# Open-base blocking voltage of an IGBT or thyristor

A blocking p-channel IGBT contains an n-p-n transistor whose base has no contact. The n⁺ collector layer injects electrons into the p-type drift layer, which is the base. The reverse-biased junction between drift layer and n-type body collects them. This guide derives the voltage at which the structure ceases to block:

$$V_\mathrm{B}=\mathrm{BV}\,[1-\alpha(V_\mathrm{B})]^{1/m}.$$

Here $\mathrm{BV}$ is one symbol, the avalanche voltage of the blocking junction alone. The gain $\alpha$ is the fraction of the total current that arrives at the blocking junction as injected electrons, before multiplication. At each **Predict** prompt, cover what follows and write down your answer first.

## 1. Premises and conventions

1. The structure is one-dimensional and in steady state. The gate is off, so the channel carries no current to or from the base.
2. The body is shorted to the p⁺ emitter region, which injects no holes into the body. Section 4 lifts this premise for the thyristor.
3. The drift layer has thickness $d$ and uniform acceptor density $N$, fully ionised. The body is doped so much more heavily that the depletion layer is taken to lie wholly in the drift layer.
4. $V>0$ is the magnitude of the blocking voltage. The built-in potential, the forward voltage of the collector junction, the width of its depletion layer and the ohmic drop in the undepleted base are set to zero.
5. Injection is low. Electrons cross the undepleted base by diffusion, with constant diffusion coefficient $D$ and lifetime $\tau$. Their equilibrium density is set to zero.
6. At the collector junction a constant fraction $\gamma$ of the current, with $0<\gamma\le 1$, is carried by electrons entering the base.
7. Mobile carriers do not alter the field in the depletion layer. The ionisation coefficients depend on the local field.

All current densities are counted positive from the emitter terminal towards the collector terminal. Electrons move the opposite way, from collector to body, and their negative charge makes their current density positive. Holes move from body to collector, and their current density is positive too. The total $J=J_n+J_p$ is the same at every plane.

## 2. How many injected electrons arrive?

Let $x=0$ be the collector end of the undepleted base and $x=W$ the edge of the blocking depletion layer. The electron density obeys

$$D\frac{d^2n}{dx^2}=\frac{n}{\tau},\qquad\text{or}\qquad \frac{d^2n}{dx^2}=\frac{n}{L^2},\qquad L=\sqrt{D\tau}.$$

**Predict.** Which boundary values belong to the two ends?

Injection fixes a density $n(0)=n_0$. At $x=W$ the field of the depletion layer sweeps electrons away, and the boundary is modelled as a perfect sink, $n(W)=0$. The combination of exponentials $e^{\pm x/L}$ that meets both conditions is

$$n(x)=n_0\,\frac{\sinh[(W-x)/L]}{\sinh(W/L)}.$$

The electron flux towards the body is $-D\,dn/dx$:

$$-D\frac{dn}{dx}=\frac{Dn_0}{L}\,\frac{\cosh[(W-x)/L]}{\sinh(W/L)}.$$

At $x=0$ the numerator of the last fraction is $\cosh(W/L)$; at $x=W$ it is 1. The ratio of arriving to injected flux, the transport factor, is therefore

$$\alpha_T=\frac{1}{\cosh(W/L)}.$$

Of the total current $J$, the part $\gamma J$ is injected as electrons and the part $\alpha_T\gamma J$ reaches the depletion layer. Hence

$$\boxed{\alpha=\frac{\gamma}{\cosh(W/L)}}$$

**Check the open base.** Holes must enter the undepleted base as fast as they leave it. At $x=W$ the hole current is $J-\alpha J$. Recombination with injected electrons consumes $\gamma J-\alpha J$, and the collector junction passes the remaining $(1-\gamma)J$. These two losses add up to $(1-\alpha)J$. The balance closes without a base terminal.

## 3. What does the depletion layer do to the current?

Let $y$ run from 0 at the base-side edge to $w$ at the body-side edge. Electrons travel towards larger $y$ and holes towards smaller $y$. Per unit length an electron creates $a_n$ pairs and a hole $a_p$ pairs; thermal generation adds $G$ pairs per volume and time. Then

$$\frac{dJ_n}{dy}=a_nJ_n+a_pJ_p+qG .$$

**Predict.** The equation contains two unknown currents. What removes one of them?

The total current is constant, so $J_p=J-J_n$. This gives

$$\frac{dJ_n}{dy}-(a_n-a_p)J_n=a_pJ+qG .$$

Define

$$\varphi(y)=\int_0^y(a_n-a_p)\,dy' .$$

Multiplication by $e^{-\varphi}$ turns the left side into the derivative of $J_ne^{-\varphi}$. Integration from 0 to $w$ yields

$$J_n(w)e^{-\varphi(w)}-J_n(0)=J\int_0^w a_pe^{-\varphi}dy+q\int_0^wGe^{-\varphi}dy .$$

Insert $J_n(w)=J-J_p(w)$ and collect the terms with $J$:

$$J\left[e^{-\varphi(w)}-\int_0^w a_pe^{-\varphi}dy\right]=J_n(0)+J_p(w)e^{-\varphi(w)}+q\int_0^wGe^{-\varphi}dy .$$

The derivative of $e^{-\varphi}$ is $-(a_n-a_p)e^{-\varphi}$, and therefore

$$e^{-\varphi(w)}=1-\int_0^w(a_n-a_p)e^{-\varphi}dy .$$

With this substitution the terms in $a_p$ cancel, and the bracket becomes

$$\frac1M=1-\int_0^w a_ne^{-\varphi}dy .$$

This defines the electron multiplication factor $M$. The two terms on the right that do not stem from collector injection form the primary leakage current

$$J_0=J_p(w)e^{-\varphi(w)}+q\int_0^wGe^{-\varphi}dy .$$

The result of the section is compact:

$$J=M\,[J_n(0)+J_0].$$

The factor $M$ belongs to electrons that enter at the base side. That is the correct factor here, because the base is p-type and its injected minority carriers are electrons. For an n-type base the roles of electrons and holes are exchanged.

## 4. Closing the loop

Section 2 supplies the electron current that enters the depletion layer, $J_n(0)=\alpha J$. Hence

$$J=M(\alpha J+J_0).$$

**Predict.** Solve for $J$. Does the current diverge where $M$ diverges, or earlier?

Moving the feedback term to the left gives

$$J(1-\alpha M)=MJ_0,\qquad J=\frac{MJ_0}{1-\alpha M}.$$

Thermal generation makes $J_0$ positive. As $\alpha M$ approaches 1 from below, the denominator tends to zero while the numerator stays positive, and $J$ grows without bound. For $\alpha M>1$ with finite $M$ the equation has no positive solution. The blocking limit is

$$\boxed{\alpha M=1}$$

Since $\alpha>0$, this happens at the finite multiplication $M=1/\alpha$, before $M$ itself diverges.

**Thyristor.** Suppose that the p⁺ region on the far side of the body also injects holes, and that a fraction $\alpha_2$ of the total current reaches $y=w$ as these holes. Then $J_p(w)$ gains the term $\alpha_2J$. Inserted in the result of Section 3, it changes the limit to

$$M\left[\alpha+\alpha_2e^{-\varphi(w)}\right]=1 .$$

At each voltage the left side is larger than $\alpha M$, so a second injecting junction brings the limit to a lower voltage. If the second junction does not inject, $\alpha_2=0$ and the single-transistor condition returns. The rest of the text treats this case, which covers the IGBT of Section 1 and a thyristor blocking with one injecting junction.

## 5. From multiplication to voltage

By premise 7, $M$ is a function of $V$. An eighth premise now gives it the Miller form

$$M(V)=\frac{1}{1-(V/\mathrm{BV})^m},\qquad 0\le V<\mathrm{BV},\quad m>0 .$$

It equals 1 at zero voltage and diverges at $\mathrm{BV}$. With $\alpha=0$ the current is $MJ_0$, which confirms the meaning of $\mathrm{BV}$ as the limit of the junction without transistor action.

**Predict.** Put this $M$ into $\alpha M=1$ and isolate the voltage.

The condition reads

$$\alpha=1-\left(\frac{V}{\mathrm{BV}}\right)^m .$$

Rearranging and taking the positive $m$th root gives

$$\boxed{V_\mathrm{B}=\mathrm{BV}\,[1-\alpha(V_\mathrm{B})]^{1/m}}$$

The formula is an equation for $V_\mathrm{B}$, because the gain on the right must be taken at the blocking voltage itself. The next step makes this dependence explicit.

## 6. The base shrinks under bias

In the depletion layer the ionised acceptors have charge density $-qN$. With the permittivity $\varepsilon$, Gauss's law gives a field whose magnitude falls linearly from the junction to zero at the depletion edge. At distance $z$ from the junction,

$$E(z)=\frac{qN}{\varepsilon}(w-z).$$

Its integral is the voltage:

$$V=\int_0^wE\,dz=\frac{qNw^2}{2\varepsilon},\qquad w(V)=\sqrt{\frac{2\varepsilon V}{qN}} .$$

The undepleted base has width $W=d-w(V)$. It vanishes at the reach-through voltage

$$V_\mathrm{RT}=\frac{qNd^2}{2\varepsilon}.$$

For $V<V_\mathrm{RT}$ the gain is

$$\alpha(V)=\frac{\gamma}{\cosh\{[d-w(V)]/L\}} .$$

**Predict.** Does $\alpha$ rise or fall with $V$? Could the equation for $V_\mathrm{B}$ have several solutions?

A larger $V$ widens the depletion layer, narrows the undepleted base, lowers the hyperbolic cosine and raises $\alpha$. Now consider

$$F(V)=\alpha(V)+\left(\frac{V}{\mathrm{BV}}\right)^m ,$$

which equals 1 at the blocking limit. Both terms increase with $V$, so there is at most one solution. At $V=0$ the function is $\gamma/\cosh(d/L)<1$. Two cases remain.

- If $V_\mathrm{RT}>\mathrm{BV}$, then $F(\mathrm{BV})=\alpha(\mathrm{BV})+1>1$. By continuity a solution exists below $\mathrm{BV}$.
- If $V_\mathrm{RT}\le\mathrm{BV}$, then $F$ tends to $\gamma+(V_\mathrm{RT}/\mathrm{BV})^m$ at reach-through. A solution below $V_\mathrm{RT}$ exists when this sum exceeds 1. Otherwise the undepleted base vanishes first, and the blocking range of this model ends at $V_\mathrm{RT}$.

## 7. Turning the equation into a design rule

Finding $V_\mathrm{B}$ for a known thickness requires a root search. The reverse question has a closed answer.

**Predict.** If the blocking voltage $V$ is prescribed, which quantity do you know at once?

The prescribed voltage fixes the gain at the limit:

$$\alpha_\mathrm{r}=1-\left(\frac{V}{\mathrm{BV}}\right)^m .$$

Provided $\alpha_\mathrm{r}\le\gamma$, the gain formula can be inverted for the undepleted width, $W=L\,\operatorname{arcosh}(\gamma/\alpha_\mathrm{r})$. Adding the depleted part gives

$$\boxed{d=\sqrt{\frac{2\varepsilon V}{qN}}+L\,\operatorname{arcosh}\frac{\gamma}{1-(V/\mathrm{BV})^m}}$$

The first term holds the voltage. The second keeps enough recombining base to hold the gain down. At fixed $V$ a thicker layer has a smaller $\alpha$, hence $\alpha M<1$, so this $d$ is the least thickness that reaches the prescribed voltage with a nonnegative undepleted width.

How much voltage does extra thickness buy? Write $t=\tanh(W/L)$. The derivatives needed are

$$\frac{\partial\alpha}{\partial W}=-\frac{\alpha t}{L},\qquad \frac{\partial W}{\partial d}=1,\qquad \frac{\partial W}{\partial V}=-\frac{w}{2V}.$$

Along the line $F=1$ the total change of $F$ is zero. At the limit $(V/\mathrm{BV})^m=1-\alpha$, so

$$-\frac{\alpha t}{L}\,dd+\left[\frac{\alpha t\,w}{2VL}+\frac{m(1-\alpha)}{V}\right]dV_\mathrm{B}=0 .$$

Here $dd$ denotes the change of thickness. Solving for the slope gives, for $W>0$,

$$\frac{dV_\mathrm{B}}{dd}=\frac{2V_\mathrm{B}}{w}\left[1+\frac{2m(1-\alpha)L}{\alpha t\,w}\right]^{-1}.$$

The prefactor $2V_\mathrm{B}/w=qNw/\varepsilon$ is the peak field. The bracket exceeds 1, so the slope is smaller than the peak field at the same design point.

## 8. Numerical illustration: a 15 kV p-channel IGBT model

The task is to find the drift-layer thickness for a blocking voltage of 15 kV. The model of a 4H-SiC device uses these parameters, all assumed:

| Assumed parameter | Value |
|---|---|
| relative permittivity $\varepsilon/\varepsilon_0$ | 10 |
| acceptor density $N$ | 4 × 10¹⁴ cm$^{-3}$ |
| avalanche voltage $\mathrm{BV}$ | 20 kV |
| Miller exponent $m$ | 4 |
| injection efficiency $\gamma$ | 0.9 |
| electron diffusion length $L$ | 40 µm |

**Step 1: permitted gain.** The prescribed voltage gives $\alpha_\mathrm{r}=$ 0.684. The multiplication at the limit is $M=$ 1.46. Since $\alpha_\mathrm{r}<\gamma$, the design rule applies.

**Step 2: the two widths.** The depletion layer occupies 204 µm. The undepleted base must be 31.0 µm wide.

**Step 3: thickness.** The sum is $d=$ 234.6 µm. The reach-through voltage of this layer is 19.9 kV, above the prescribed voltage.

**Predict.** What would the voltage formula return if you inserted the gain at zero bias?

For this thickness $\alpha(0)=$ 0.00510, and the formula would give 20.0 kV. Solving the equation with the bias-dependent gain instead returns 15 kV, in agreement with the prescription. The difference between these two voltages is due to the shrinking base.

Step 3 is checked graphically by plotting the gain $\alpha(V)$ and the permitted gain $1/M(V)=1-(V/\mathrm{BV})^m$ against voltage, with the thickness held at $d=$ 234.6 µm and the other parameters as in the table. The gain rises as the undepleted base shrinks, while the permitted gain falls. The curves cross at the blocking limit of 15 kV.

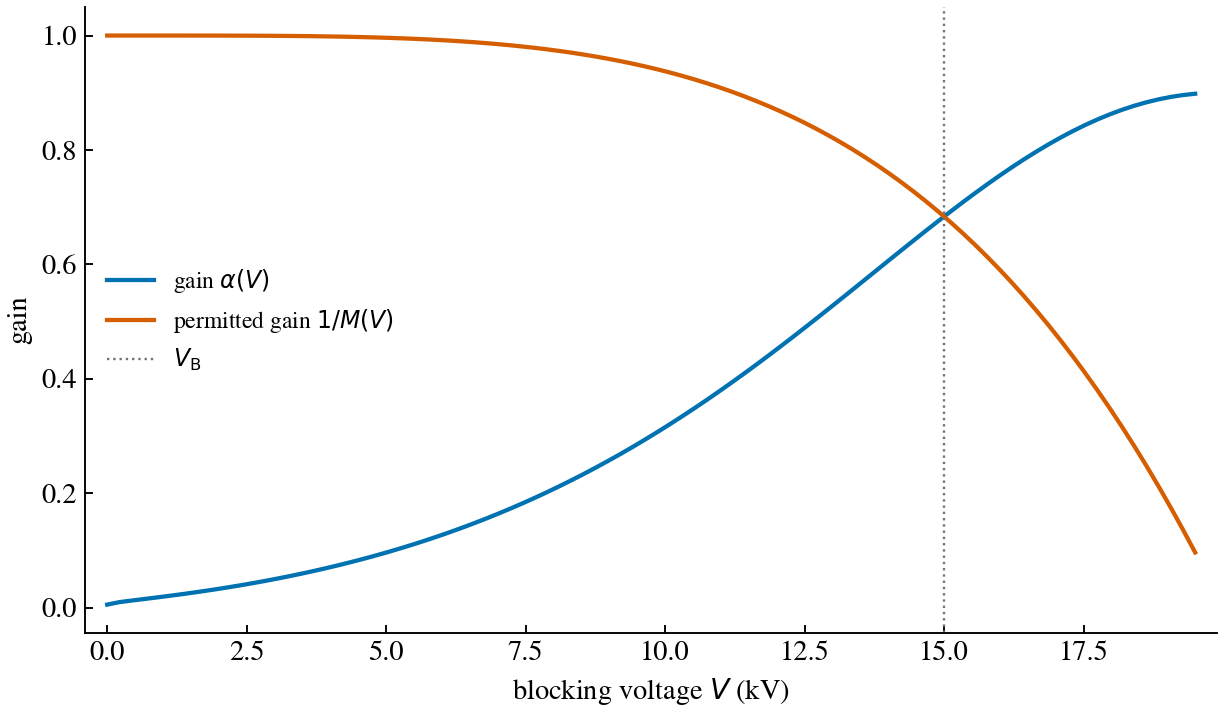

**Step 4: value of extra thickness.** At this design point the slope is 69.6 V/µm, compared with a peak field of 147 V/µm.

**Step 5: the omitted built-in potential.** Let the Fermi level lie inside the band gap on both sides of the blocking junction. Its built-in potential is then below $E_g/q$. With $E_g=$ 3.26 eV for 4H-SiC (compiled value, Deguchi 2016), replacing $V$ by $V$ plus the built-in potential in $w(V)$ widens the depletion layer by less than

$$w\left[\sqrt{1+\frac{E_g}{qV}}-1\right],$$

which is 22.1 nm. The required thickness grows by the same amount as the depletion layer, because the permitted gain and the undepleted width stay fixed.

Within the assumed parameters, a drift layer of 234.6 µm therefore meets the 15 kV open-base limit.